# Cusp condition for E-to-H hysteresis in a current-driven inductive discharge

## Statement

The electron density $n$ is measured by $x=n/n_m$, where $n_m$ is the density at which the inductive load on the coil is largest. Let the plasma load the coil with the resistance

$$R(x)=R_c+\frac{2R_m x}{1+x^2},\qquad R_c>0,\quad R_m>0,$$

and let the plasma lose the power $P_1x^s$ with $0<s<1$. Define

$$q=\frac{3-\sqrt{8+s^2}}{1+s},\qquad r_c(s)=\frac{2\sqrt q\,\bigl[1-s-(1+s)q\bigr]}{s(1+q)^2}.$$

When the coil current is the controlled quantity, the discharge shows hysteresis if and only if

$$\boxed{\frac{R_c}{R_m}<r_c(s)}$$

At $R_c/R_m=r_c$ the two jump points merge in a cusp at $x_*=\sqrt q$. For linear loss, $s=1$, there is no hysteresis for any $R_c>0$.

## Premises and conventions

1. **Current drive.** The source fixes the amplitude $I$ of the sinusoidal coil current, whatever the load. The plasma absorbs $P_{abs}=\tfrac12 I^2R(x)$.
2. **Load.** The constant $R_c$ represents capacitive power deposited in the plasma. The second term of $R(x)$ represents inductive power; it has its maximum $R_m$ at $x=1$. The ohmic resistance of the winding is not part of $R_c$, because its heat does not enter the plasma.
3. **Loss.** $P_{loss}=P_1x^s$, with $P_1>0$ the loss at $x=1$. The quantities $R_c$, $R_m$, $P_1$ and $s$ stay fixed while the current is swept.
4. **Dynamics.** The state is described by $x$ alone. The stored energy $U(x)$ has $U'(x)>0$ and obeys $dU/dt=P_{abs}-P_{loss}$.
5. **Sweep.** The current changes so slowly that the discharge settles into a stable equilibrium wherever one is within reach. Hysteresis means that, in some interval of current, the state reached depends on the direction of the sweep.

The stable branch of lower density is called the E branch, that of higher density the H branch.

## Proof

### Step 1: the equilibrium curve

Write

$$r=\frac{R_c}{R_m},\qquad D(x)=r+\frac{2x}{1+x^2},\qquad j=\frac{R_mI^2}{2P_1}.$$

Then $P_{abs}=P_1\,j\,D(x)$. Equating this to $P_1x^s$ gives the scaled squared current that sustains the density $x$:

$$j=J(x)=\frac{x^s}{D(x)}.$$

Since $r>0$, $J\to0$ for $x\to0$. For $x\to\infty$, $D\to r$ and $J\to\infty$. Every positive current therefore has at least one equilibrium. The question is whether it can have several.

### Step 2: stability

Because $x^s=J(x)D(x)$, the energy balance becomes

$$U'(x)\,\frac{dx}{dt}=P_1D(x)\,\bigl[j-J(x)\bigr].$$

The factors $U'$, $P_1$ and $D$ are positive. The density therefore rises where $J(x)<j$ and falls where $J(x)>j$. An equilibrium on a rising part of $J$ is stable: a slightly larger $x$ makes $J>j$ and is driven back, and a slightly smaller $x$ makes $J<j$ and is also driven back. On a falling part both signs are reversed, and the equilibrium is unstable.

### Step 3: the turning points

The quotient rule gives

$$J'(x)=\frac{x^{s-1}}{D^2}\,\bigl[sD-xD'\bigr],\qquad D'=\frac{2(1-x^2)}{(1+x^2)^2}.$$

The bracket is

$$sD-xD'=sr+\frac{2x\,[s(1+x^2)-(1-x^2)]}{(1+x^2)^2}
=sr-\frac{2x\,[1-s-(1+s)x^2]}{(1+x^2)^2}.$$

Hence

$$J'(x)=K(x)\,[r-G(x)],\qquad K(x)=\frac{s\,x^{s-1}}{D^2}>0,$$

$$G(x)=\frac{2x\,[1-s-(1+s)x^2]}{s(1+x^2)^2}.$$

The slope of $J$ has the sign of $r-G(x)$. A turning point satisfies $G(x)=r$, and $G$ does not contain $r$. The task is thus reduced to finding the maximum of $G$.

### Step 4: the maximum of $G$

The function $G$ is positive for $0<x<x_0$ and negative for $x>x_0$, where

$$x_0^2=\frac{1-s}{1+s}<1.$$

To differentiate, put $u=x^2$. The numerator of the derivative, after one common factor $1+u$ has been removed, is

$$[1-s-3(1+s)u](1+u)-4u[1-s-(1+s)u]=(1+s)u^2-6u+(1-s).$$

Therefore

$$G'(x)=\frac{2}{s}\,\frac{(1+s)u^2-6u+(1-s)}{(1+u)^3}.$$

Its zeros are

$$u_\pm=\frac{3\pm\sqrt{9-(1-s^2)}}{1+s}=\frac{3\pm\sqrt{8+s^2}}{1+s}.$$

The smaller zero is $u_-=q$. Multiplying its numerator and denominator by $3+\sqrt{8+s^2}$ gives the equivalent form

$$q=\frac{1-s}{3+\sqrt{8+s^2}}>0.$$

The larger zero exceeds $3/(1+s)$, which exceeds 1. Since the product of the zeros is $u_+u_-=(1-s)/(1+s)=x_0^2$, it follows that $q<x_0^2<1<u_+$.

On $0<x<x_0$ the function $G$ therefore rises from zero to a single maximum at $x_*=\sqrt q$, then falls to zero. Beyond $x_0$ it is negative. Its maximum over all positive $x$ is

$$G(x_*)=\frac{2\sqrt q\,[1-s-(1+s)q]}{s(1+q)^2}=r_c(s)>0.$$

### Step 5: the two cases

**Case $r\ge r_c$.** Here $J'\ge0$, with equality at most at the single point $x_*$. The curve $J$ rises strictly from zero to infinity. Each current has one equilibrium, and by Step 2 the density moves towards it from either side. Both sweep directions give the same state, so there is no hysteresis.

**Case $0<r<r_c$.** The equation $G(x)=r$ has two solutions,

$$0<x_1<x_*<x_2<x_0.$$

The slope of $J$ is positive below $x_1$, negative between $x_1$ and $x_2$, and positive above $x_2$. Let $J_1=J(x_1)$ and $J_2=J(x_2)$; then $J_1>J_2$. For $J_2<j<J_1$ there are three equilibria. The outer two are stable and the middle one is unstable.

In a slow upward sweep from low current the discharge follows the E branch to $x_1$. When $j$ exceeds $J_1$, the remaining equilibrium lies on the H branch, and the density rises to it. In a downward sweep the discharge follows the H branch to $x_2$ and drops to the E branch when $j$ falls below $J_2$. The jumps occur at

$$I_\uparrow=\sqrt{\frac{2P_1J_1}{R_m}},\qquad I_\downarrow=\sqrt{\frac{2P_1J_2}{R_m}},\qquad I_\uparrow>I_\downarrow.$$

Between these currents the state depends on the sweep direction. This proves the criterion.

### Step 6: linear loss

For $s=1$ the derivative in Step 3 becomes

$$J'(x)=\frac{1}{D^2}\left[r+\frac{4x^3}{(1+x^2)^2}\right]>0.$$

The curve rises strictly from zero to infinity, so there is no hysteresis for any $R_c>0$. $\blacksquare$

## Why the threshold is a cusp

Let $\delta=r_c-r$ be small and positive, and let $y=x-x_*$. Differentiating $G'$ once more at its zero $x_*$ gives

$$G''(x_*)=-g,\qquad g=\frac{8\sqrt q\,\sqrt{8+s^2}}{s(1+q)^3}>0,$$

because $2(1+s)q-6=-2\sqrt{8+s^2}$ and $du/dx=2x$. Thus

$$G-r=\delta-\tfrac12 g y^2+O(y^3),$$

and to leading order the turning points lie at $y=\pm Y$ with $Y=\sqrt{2\delta/g}$. Integrating $J'=K(r-G)$ between them gives

$$J_1-J_2=\int_{x_1}^{x_2}K\,(G-r)\,dx\simeq K_*\int_{-Y}^{Y}\left(\delta-\tfrac12gy^2\right)dy
=\frac43K_*\,\delta\sqrt{\frac{2\delta}{g}},$$

where $K_*$ is $K(x_*)$ at $r=r_c$. Over this interval, of length $O(Y)$, the remainder of $G-r$ is $O(Y^3)$ and $K-K_*$ is $O(Y)$. The neglected terms therefore contribute at most at order $Y^4$, while the displayed term is of order $Y^3$.

In the plane of $r$ and $j$, the bistable region is bounded by $J_1(r)$ and $J_2(r)$. Since $\partial J/\partial x=0$ at a turning point, the slope of either boundary is $dJ_i/dr=\partial J/\partial r=-x_i^s/D(x_i)^2$. Both slopes tend to the same value at $r_c$. The boundaries thus meet with a common tangent, and their separation vanishes as $\delta^{3/2}$. This is a cusp.

## Consequences

**A larger exponent tightens the condition.** At fixed $x<1$,

$$G(x)=\frac{2x}{(1+x^2)^2}\left[\frac{1-x^2}{s}-(1+x^2)\right]$$

decreases when $s$ increases. The maximum lies at $x_*<1$, so $r_c(s)$ decreases as well: for $s<s'$, the value $r_c(s')$ is smaller than $G$ at the same $x$ with exponent $s$, which is at most $r_c(s)$. Since $r_c\to\infty$ for $s\to0$ and $r_c\to0$ for $s\to1$, each ratio $r>0$ has one critical exponent $s_c$ with $r_c(s_c)=r$. Hysteresis requires $s<s_c$.

**Nearly linear loss.** Let $\varepsilon=1-s$ tend to zero. Then

$$q=\frac{\varepsilon}{6}+O(\varepsilon^2),\qquad 1-s-(1+s)q=\frac{2\varepsilon}{3}+O(\varepsilon^2),$$

and therefore

$$r_c\simeq\frac{4}{3\sqrt6}\,(1-s)^{3/2}.$$

For which loss exponents and resistance ratios does the discharge show hysteresis? The plot shows the exact threshold $r_c(s)$, below which hysteresis occurs, together with the leading term for nearly linear loss. The threshold falls steeply as $s$ approaches 1, where the two curves merge; at smaller $s$ the leading term lies well below the exact threshold.

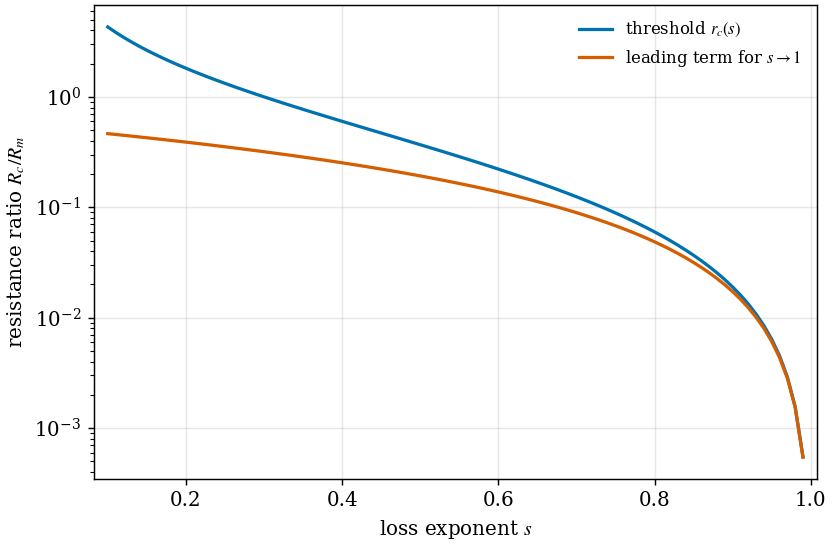

**Capacitive share at the jumps.** The fraction of absorbed power supplied capacitively is $\varphi=r/D$. From $xD'=(D-r)(1-x^2)/(1+x^2)$ and the turning-point condition $sD=xD'$,

$$\varphi=1-s\,\frac{1+x^2}{1-x^2}<1-s\qquad\text{at }x_1\text{ and }x_2.$$

For $s\ge\tfrac12$, inductive power thus already exceeds capacitive power on the E branch when the upward jump is reached. The labels E and H then order the branches by density, not by the larger heating term.

## Numerical illustration: argon at 1 Pa with nearly linear loss

The process gas is argon at a fixed pressure of 1 Pa, and the loss exponent is $s=$ 0.97. The model discharge has the assumed values $R_m=$ 10 Ω, $R_c=$ 0.01 Ω and $P_1=$ 200 W. The results below belong to this model.

The threshold follows in two steps:

- $q=$ 0.005008, so the cusp lies at $x_*=$ 0.0708.
- $r_c=$ 0.00291, so hysteresis requires $R_c<$ 0.0291 Ω.

The leading term for nearly linear loss gives $r_c\simeq$ 0.00283. The model has $R_c/R_m=$ 0.00100, which is below the threshold, so it shows hysteresis. Equivalently, the critical exponent for this resistance ratio is $s_c=$ 0.9851, which is above the given $s$.

Solving $G(x)=r$ gives the turning points. Solving $J(x)=J_1$ on the H branch and $J(x)=J_2$ on the E branch gives the states after the jumps.

| Quantity | Upward jump | Downward jump |
|---|---:|---:|
| $x$ before the jump | 0.0165 | 0.114 |
| $x$ after the jump | 0.231 | 0.00602 |
| Scaled squared current $j$ | 0.5490 | 0.5382 |
| Current amplitude $I$ in A | 4.686 | 4.640 |
| Capacitive share $\varphi$ | 0.0295 | 0.00442 |

The hysteresis interval has a width of 0.99 % of the upward jump current. At the upward jump the density grows by a factor of 14.0; at the downward jump it falls by a factor of 19.0.

If the assumed capacitive resistance is raised to 0.05 Ω with the other values unchanged, the ratio becomes 0.00500. This exceeds $r_c$, and the density then follows the current along one continuous curve in both sweep directions.